## Second moment of the d band and the equivalent rectangular width

### Premises and conventions

Each atom $i$ of a metal carries five real d orbitals $|i\alpha\rangle$, in the order $z^2,\ xz,\ yz,\ x^2-y^2,\ xy$, referred to one common set of axes. The one-electron Hamiltonian $H$ satisfies the following premises.

1. The orbitals are orthonormal, on the same atom and on different atoms. Mixing of the d orbitals with s and p orbitals is left out.
2. The five orbitals of atom $i$ have a common level $\varepsilon_i$, so that $\langle i\alpha|H|i\beta\rangle=\varepsilon_i\delta_{\alpha\beta}$. Crystal-field splitting, spin-orbit coupling and spin polarisation are left out.
3. The hopping block $h_{ij}$, with elements $(h_{ij})_{\alpha\beta}=\langle i\alpha|H|j\beta\rangle$, is real and has the symmetry of an isolated pair of atoms: it is unchanged by rotations about the bond and by reflections in planes that contain the bond. This is the two-centre approximation.
4. Each atom has hopping to a finite number of neighbours.

The crystal is a large finite piece with periodic boundary conditions, so that $H$ has discrete eigenstates $|n\rangle$ with energies $E_n$. The local density of states per orbital and per spin is

$$
\rho_i(E)=\frac15\sum_{\alpha}\sum_n |\langle i\alpha|n\rangle|^2\,\delta(E-E_n).
$$

Its moments are taken about the atom's own level:

$$
\mu_p^{(i)}=\int (E-\varepsilon_i)^p\,\rho_i(E)\,dE .
$$

### Moments as sums over closed paths

Inserting the density of states into the moment gives

$$
\mu_p^{(i)}=\frac15\sum_\alpha\sum_n\langle i\alpha|n\rangle (E_n-\varepsilon_i)^p\langle n|i\alpha\rangle
=\frac15\sum_\alpha\langle i\alpha|(H-\varepsilon_i)^p|i\alpha\rangle ,
$$

because the eigenstates form a complete set and $(H-\varepsilon_i)^p|n\rangle=(E_n-\varepsilon_i)^p|n\rangle$. The moments therefore follow without diagonalising $H$.

For $p=0$ the orbitals are normalised and $\mu_0^{(i)}=1$. For $p=1$ premise 2 gives $\mu_1^{(i)}=0$, so $\varepsilon_i$ is the centre of gravity of the local density of states.

For $p=2$, a complete set of orbitals is inserted between the two factors:

$$
\mu_2^{(i)}=\frac15\sum_{\alpha}\sum_{j\beta}\left|\langle i\alpha|H-\varepsilon_i|j\beta\rangle\right|^2 .
$$

The terms with $j=i$ vanish by premise 2. In the terms with $j\neq i$ the constant $\varepsilon_i$ drops out by orthogonality. What remains is

$$
\mu_2^{(i)}=\frac15\sum_{j\ne i}\mathrm{Tr}\left(h_{ij}h_{ij}^{T}\right).
$$

Each term describes a hop from atom $i$ to a neighbour and back. The levels $\varepsilon_j$ of the neighbours do not appear. The second moment about $\varepsilon_i$ is thus unchanged when the levels of the atoms shift relative to each other at fixed hopping. This fact is used below, where neutrality moves the levels.

### The hopping block of one bond

Let the bond first point along $z$. Under rotations about $z$, the orbital $z^2$ is invariant, the pair $(xz,yz)$ turns through the rotation angle, and the pair $(x^2-y^2,xy)$ turns through twice that angle. These are three different representations of the rotations about the bond, so an invariant block has no elements between them.

Within a pair, a real $2\times2$ matrix that commutes with all rotations is a combination of the unit matrix and the antisymmetric matrix. A reflection in the $xz$ plane reverses the sign of $yz$ and of $xy$, and hence the sign of the antisymmetric part, which must therefore vanish. The block is

$$
h_0=\mathrm{diag}(V_\sigma,V_\pi,V_\pi,V_\delta,V_\delta),
\qquad V_\sigma=dd\sigma,\quad V_\pi=dd\pi,\quad V_\delta=dd\delta .
$$

Now let the bond have the polar angle $\theta$ and the azimuth $\varphi$. A rotation by $\theta$ about $y$, followed by a rotation by $\varphi$ about $z$, carries the $z$ axis into the bond. The five d orbitals are carried into combinations of themselves,

$$
|\alpha'\rangle=\sum_\beta|\beta\rangle D_{\beta\alpha},
$$

and $D$ is real and orthogonal because both sets are real and orthonormal. In the rotated orbitals the block is again $h_0$, so $D^{T}hD=h_0$, or

$$
h(\theta,\varphi)=D\,h_0\,D^{T}.
$$

With $D^TD=1$ and the cyclic property of the trace,

$$
\mathrm{Tr}(hh^T)=\mathrm{Tr}(D h_0h_0^{T}D^{T})=\mathrm{Tr}(h_0h_0^{T})
=V_\sigma^2+2V_\pi^2+2V_\delta^2 .
$$

The angles have disappeared. Summing over the neighbours gives the second moment

$$
\boxed{\;\mu_2^{(i)}=\frac15\sum_{j\neq i}\left[V_\sigma^2(r_{ij})+2V_\pi^2(r_{ij})+2V_\delta^2(r_{ij})\right]\;}
$$

It depends on the number of neighbours and on the bond lengths $r_{ij}$, and is independent of the bond directions.

### What the average over orbitals does

A bond along $x$ shows how the angles cancel. Setting $\theta=\pi/2$ and $\varphi=0$ gives the nonzero elements

$$
\begin{aligned}
h_{z^2,z^2}&=\tfrac14V_\sigma+\tfrac34V_\delta, &
h_{x^2-y^2,x^2-y^2}&=\tfrac34V_\sigma+\tfrac14V_\delta,\\
h_{z^2,x^2-y^2}&=h_{x^2-y^2,z^2}=-\tfrac{\sqrt3}{4}(V_\sigma-V_\delta), &
h_{xz,xz}&=h_{xy,xy}=V_\pi,\qquad h_{yz,yz}=V_\delta .
\end{aligned}
$$

In the sum of the squares, the products $V_\sigma V_\delta$ have the coefficient $\frac{6}{16}+\frac{6}{16}-\frac{12}{16}=0$. The squares add up to $V_\sigma^2+2V_\pi^2+2V_\delta^2$, as they must.

The moments of the individual orbitals do depend on the directions. Consider a flat triangular layer in the $xy$ plane, with six equal bonds at azimuths that are multiples of $\pi/3$. The second moment of orbital $\alpha$ is the sum of $(hh^T)_{\alpha\alpha}$ over the six bonds. For the bond along $x$, the diagonal elements of $hh^T$ are

$$
\tfrac14V_\sigma^2+\tfrac34V_\delta^2,\quad V_\pi^2,\quad V_\delta^2,\quad \tfrac34V_\sigma^2+\tfrac14V_\delta^2,\quad V_\pi^2
$$

in the order of the orbitals given at the start. The other bonds follow by rotation about $z$, which leaves $z^2$ unchanged and mixes the members of each pair. Over the six azimuths $\cos^2\varphi$ and $\cos^2 2\varphi$ both average to $\frac12$, so each member of a pair receives the mean of the two diagonal elements:

$$
\begin{aligned}
\mu_2(z^2)&=\tfrac32V_\sigma^2+\tfrac92V_\delta^2,\\
\mu_2(xz)=\mu_2(yz)&=3V_\pi^2+3V_\delta^2,\\
\mu_2(x^2-y^2)=\mu_2(xy)&=\tfrac94V_\sigma^2+3V_\pi^2+\tfrac34V_\delta^2 .
\end{aligned}
$$

The sum of the five moments is $6(V_\sigma^2+2V_\pi^2+2V_\delta^2)$. One fifth of it is the boxed result for six equal neighbours.

The same value follows from the Bloch states. For one atom per cell and lattice vectors $\mathbf R$, the Bloch Hamiltonian is

$$
H(\mathbf k)=\varepsilon+\sum_{\mathbf R\ne0}e^{i\mathbf k\cdot\mathbf R}h(\mathbf R).
$$

In the average of $\mathrm{Tr}[H(\mathbf k)-\varepsilon]^2$ over the Brillouin zone, a product of the terms $\mathbf R$ and $\mathbf R'$ survives when $\mathbf R'=-\mathbf R$. Hermiticity of $H$ gives $h(-\mathbf R)=h(\mathbf R)^T$, so the average is $\sum_{\mathbf R}\mathrm{Tr}[h(\mathbf R)h(\mathbf R)^T]$. Division by five gives $\mu_2$ again.

### The equivalent rectangular band

The local density of states is now replaced by a rectangle with the same moments of order zero, one and two. A rectangle of width $W_i$ that holds one state per orbital and per spin has the height $1/W_i$. The condition $\mu_1^{(i)}=0$ places its centre at $\varepsilon_i$. Its second moment about the centre is

$$
\int_{-W_i/2}^{W_i/2}\frac{x^2}{W_i}\,dx=\frac{1}{W_i}\cdot\frac{2}{3}\left(\frac{W_i}{2}\right)^3=\frac{W_i^2}{12}.
$$

Equating this to $\mu_2^{(i)}$ gives

$$
W_i=\sqrt{12\,\mu_2^{(i)}} .
$$

This width is defined by the second moment, and not by the distance between the highest and the lowest eigenvalue.

For $z$ neighbours at one distance $r$, define the mean square hopping per orbital and neighbour,

$$
t^2(r)=\frac{V_\sigma^2(r)+2V_\pi^2(r)+2V_\delta^2(r)}{5},\qquad t>0 .
$$

Then $\mu_2=zt^2$ and

$$
W=\sqrt{12z}\;t(r).
$$

At fixed bond length the width is proportional to $\sqrt z$. If all three hopping integrals vary as $r^{-q}$ with a common exponent $q$, then $t(r)=t(r_0)(r_0/r)^q$ and

$$
W(z,r)=\sqrt{12z}\;t(r_0)\left(\frac{r_0}{r}\right)^{q}.
$$

For $q>0$, fewer neighbours and longer bonds both make the band narrower.

### The level shift from local neutrality

Let $N_d$ be the number of d electrons per atom, with $0<N_d<10$, at zero temperature. Two further premises enter.

5. All atoms considered share one Fermi level $E_F$.
6. Each atom is neutral with the same $N_d$. The electrostatic potential, which is included in $\varepsilon_i$, takes the value that achieves this.

Five orbitals and two spin directions hold ten electrons. Filling the rectangular band from its lower edge $\varepsilon_i-W_i/2$ up to $E_F$ gives

$$
N_d=10\int_{\varepsilon_i-W_i/2}^{E_F}\frac{dE}{W_i}
=10\left(\frac{E_F-\varepsilon_i}{W_i}+\frac12\right),
$$

and hence

$$
\varepsilon_i=E_F-W_i\left(\frac{N_d}{10}-\frac12\right).
$$

This is written once for a reference atom with level $\varepsilon$ and width $W$, and once for a site with level $\varepsilon_s$ and width $W_s$. Subtraction removes $E_F$:

$$
\boxed{\;\varepsilon_s-\varepsilon=(W-W_s)\left(\frac{N_d}{10}-\frac12\right)\;}
$$

No iteration is needed, because $W$ and $W_s$ do not depend on the levels. For a site with a narrower band, $W_s<W$, the level rises if the band is more than half full and falls if it is less than half full. At half filling it does not move.

### Illustration: a Pd monolayer under tensile strain

The system is a model of a flat, close-packed Pd monolayer. Each atom has six nearest neighbours in the layer. The reference is a model of bulk fcc Pd, in which each atom has twelve nearest neighbours. Hopping is restricted to nearest neighbours, and the unstrained layer has the bond length $r_0$ of the bulk model. The layer is connected electrically to the bulk at a distant edge, which fixes a common Fermi level, while the layer atoms considered have no hopping to the bulk.

An equal biaxial tensile strain $e=$ 0.03 lengthens every bond of the layer to $r=r_0(1+e)$. The parameters of the model are assumed:

| Assumed parameter | Value |
|---|---|
| $V_\sigma(r_0)$ | −0.6 eV |
| $V_\pi(r_0)$ | 0.4 eV |
| $V_\delta(r_0)$ | −0.1 eV |
| Distance exponent $q$ | 5 |
| d electrons per atom $N_d$ | 9.5 |

The mean square hopping is $t^2(r_0)=$ 0.140 eV². With twelve neighbours the bulk model has $\mu_2=$ 1.68 eV² and the width $W=$ 4.49 eV.

In the unstrained layer, six neighbours give $\mu_2=$ 0.840 eV² and a width of 3.17 eV, smaller than the bulk width by the factor $1/\sqrt2$. The strain multiplies each hopping integral by $(1+e)^{-q}=$ 0.863. The width of the strained layer is therefore

$$
W_s=\sqrt{12\cdot6}\;t(r_0)(1+e)^{-q},
$$

which is 2.74 eV.

The filling factor is $N_d/10-1/2=$ 0.450. The three systems compare as follows, with the shift measured from the bulk level at the common Fermi level.

| Model system | Width (eV) | $E_F-\varepsilon_i$ (eV) | Shift of the level (eV) |
|---|---|---|---|
| Bulk | 4.49 | 2.02 | 0 |
| Unstrained layer | 3.17 | 1.43 | 0.592 |
| Strained layer | 2.74 | 1.23 | 0.788 |

The d level of the strained layer lies 0.788 eV above that of the bulk model. Going from the bulk to the unstrained layer raises the level by 0.592 eV, and then straining the layer raises it by a further 0.196 eV.

Without the shift, the Fermi level would lie 2.02 eV above the centre of the layer's band, whereas the upper band edge lies 1.37 eV above it. The band would be full, and each layer atom would carry 0.5 electrons too many. The upward shift of the level restores neutrality.

The neutrality condition gives the level shift for any filling of the band, plotted here against $N_d$ for the unstrained layer and for the layer with $e=$ 0.03, with the hopping integrals at $r_0$ and the exponent $q$ held at the values of the table. Both lines pass through zero at half filling, $N_d=5$, where the shift changes sign. The line of the strained layer is steeper, because its band is narrower, so strain moves the level further up above half filling and further down below it.

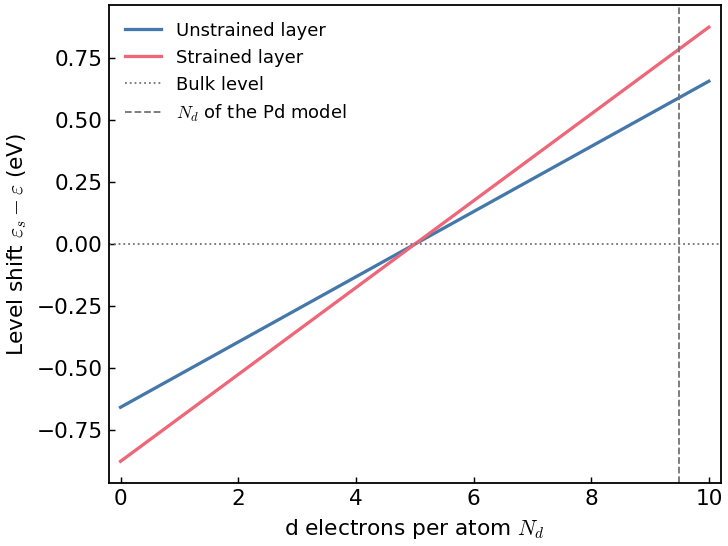

